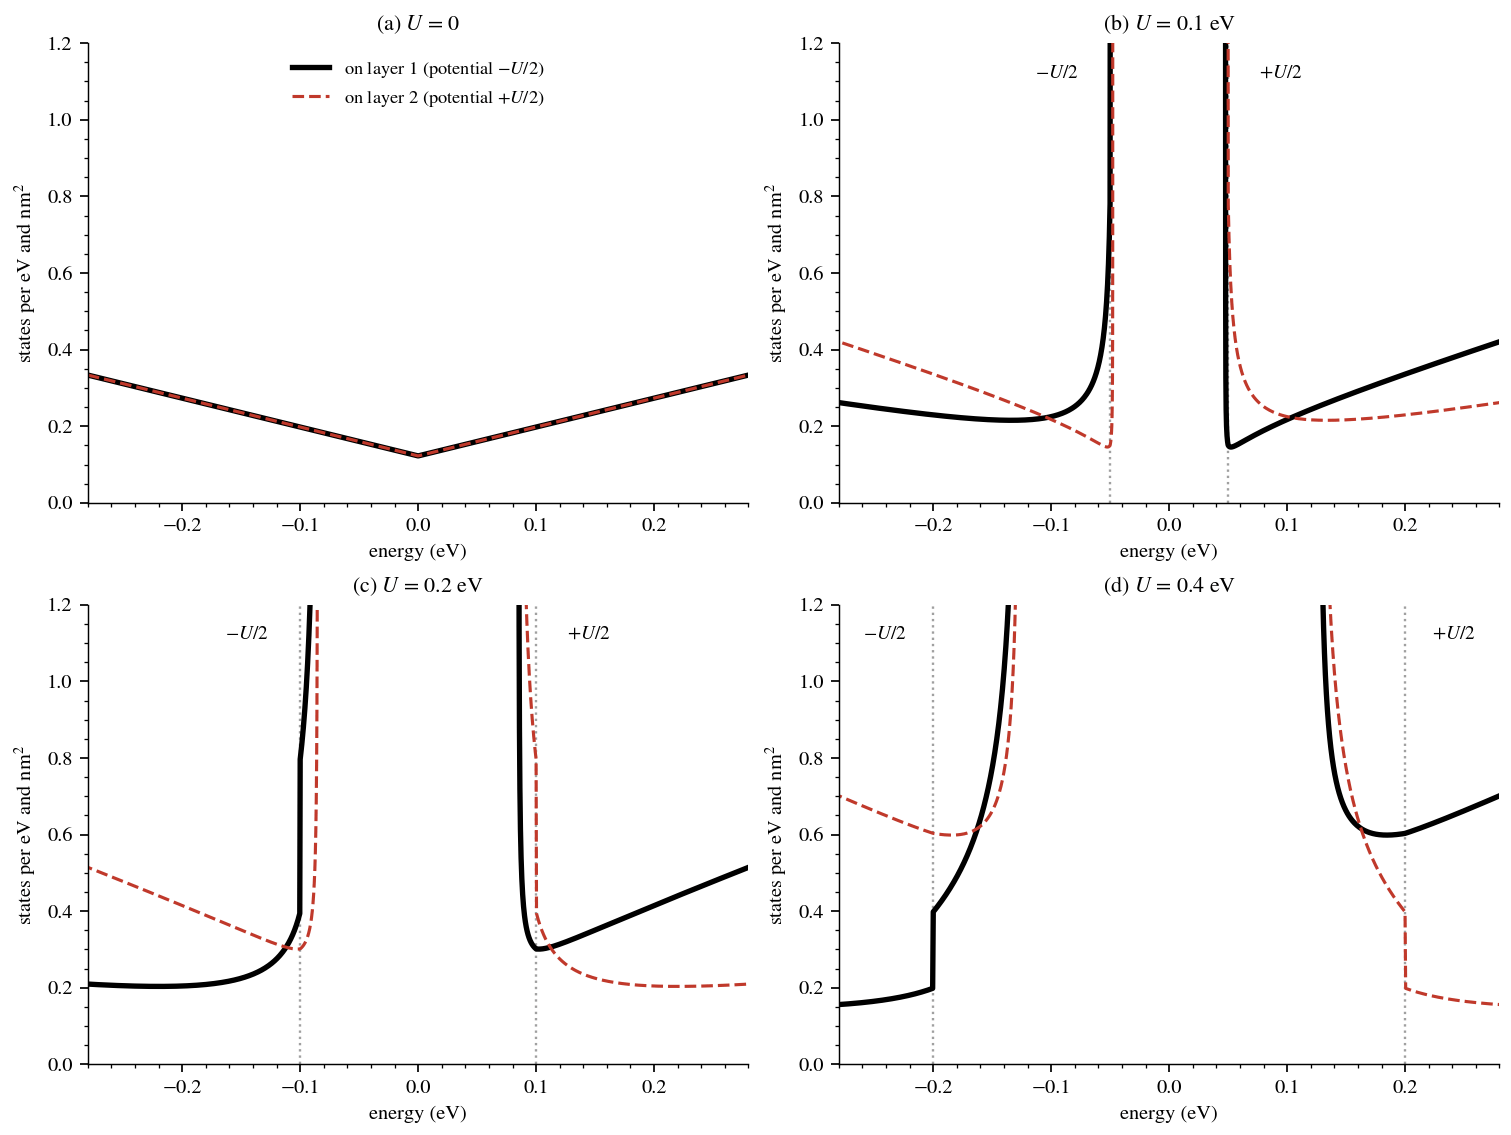

Follow one electron added to biased bilayer graphene as its energy rises. The curves come from a four-band model without skew hoppings; $U$ is the potential difference between the layers.

1. **Enter at the band edge.** In panel (d), start at the right-hand spike. At each energy, a curve's share of the summed heights is the electron's chance of being on that layer, averaged over the available states. Just above the edge, red leads: layer 2 is favoured.

2. **Find the exchange.** Move right to where the curves cross. From there on, the electron is more likely to be on layer 1, the layer of *lower* potential.

3. **Use the drop.** At the dotted line $+U/2$, black stays near 0.60. Read red just before and just after its drop: layer 1's share jumps from about 60% to 75%.

4. **Identify what vanished.** Below $+U/2$, the conduction band offers two rings of states around the K point. At the line, the inner ring shrinks to K itself and disappears. Only red drops, so the states lost there live on layer 2. The outer ring carries the electron onward, mostly on layer 1.

For the valence band, read leftwards from the other spike and swap the colours.

Time and hardware: a run of the calculation behind this took 0.11 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
